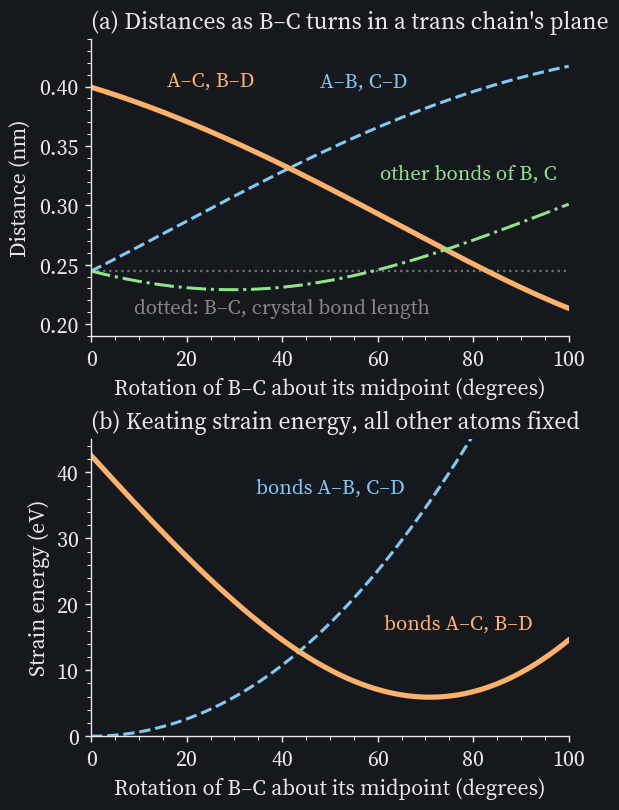

**The need.** A program builds defective GaAs networks by switching bonds. In a flat zigzag (trans) chain A–B–C–D of the perfect crystal, it cuts A–B and C–D and joins A–C and B–D instead. Before all the atoms are relaxed, the program may make one cheap correction: turn the pair B–C rigidly about its midpoint, in the plane of the chain, with every other atom fixed. Choose the angle so that

1. no bond of B or C is longer than 0.270 nm;
2. the strain energy of the new network is at most 0.5 eV above the lowest value that such a turn can reach.

State how accurately the angle must be set.

The energies come from the Keating model, which puts springs on bond lengths and bond angles. Each curve in panel (b) is the total strain for one bond list, named after the two bonds in which the lists differ.

**The length window.** After the switch, B and C have three kinds of bond. The bond B–C keeps its length. The new bonds follow the solid orange curve in panel (a), and the four bonds to neighbours outside the chain follow the green one.

Lay a ruler across panel (a) at 0.270 nm. Orange drops below it near 71°, and green rises above it near 79°. Only between these angles is the first condition met.

Within this window orange falls while green rises, so the longest bond is as short as possible where the two cross. That happens at about 74°. The height of the crossing, compared with your ruler, shows how much length is in reserve.

**The hidden stiffness.** The second condition asks for half an electronvolt, which is too fine to judge directly on an axis that spans more than 40 eV. The width of the orange trough in panel (b) supplies what is needed. Near its lowest point, at angle $\theta_0$, write

$$E(\theta)\approx E_0+\tfrac12\kappa(\theta-\theta_0)^2 .$$

Here $E$ is the strain energy, $\theta$ the rotation, $E_0$ the energy at the bottom, and $\kappa$ the stiffness of the surroundings against this turn. No axis shows $\kappa$, but three equally spaced readings give it. At 50°, 70° and 90° the orange curve stands at about 10.0, 5.9 and 9.7 eV, so

$$\kappa\approx\frac{10.0-2(5.9)+9.7}{20^2}=\frac{7.9}{400}\approx0.020\ \text{eV/deg}^2 ,$$

or about 66 eV/rad². Reading errors of 0.3 eV could change this by up to about 0.003 eV/deg².

The allowed departure from the bottom is then

$$|\theta-\theta_0|=\sqrt{\frac{2\times0.5}{0.020}}\approx7^\circ .$$

The trough bottoms out near 71°, so the energy window runs from about 64° to 78°.

**The choice.** Both conditions hold from about 71° to 78°. The lower limit comes from the new bonds, which are still too long at smaller angles. The upper limit comes from the energy, just before the green curve would impose its own.

**Set the rotation to 74°, with a tolerance of ±2°.** The nearer limit is 3° away, which leaves about 1° for errors in reading the curves. The energy price of choosing the crossing instead of the trough is

$$\tfrac12(0.020)(74-71)^2\approx0.09\ \text{eV},$$

well inside the allowance. Choosing the energy minimum itself would leave almost no margin in bond length.

**What the stiffness reveals.** The dashed blue curve in panel (b) belongs to the original bonds, and its minimum at 0° is the perfect crystal. At 20° it has risen by about 2.6 eV, which gives

$$\kappa_{\rm crystal}\approx\frac{2\times2.6}{20^2}=0.013\ \text{eV/deg}^2 .$$

The strained network therefore resists a small turn of B–C about one and a half times as strongly as the perfect crystal does. Being higher in energy does not make it softer.

Part of this stiffening comes from the form of the model. Its stretching energy varies as $(r^2-d^2)^2$, where $r$ is the bond length and $d$ its crystal value, so a lengthened bond acts as a stiffer spring. Another potential could give a different ratio.

**What the turn achieves.** Follow the orange curve in panel (b) from its left end, 42.6 eV, to the chosen angle, where it stands near 6.0 eV. Full relaxation of a 216-atom cell brings the same network to 3.4 eV. The single turn thus delivers

$$\frac{42.6-6.0}{42.6-3.4}\approx93\%$$

of the total reduction, although only two atoms have moved.

These are strain energies, not defect formation energies. The new bonds are one Ga–Ga and one As–As, yet the model gives them the same springs as Ga–As. The angle is a good starting point for relaxation, not a prediction of where the atoms of real GaAs would settle.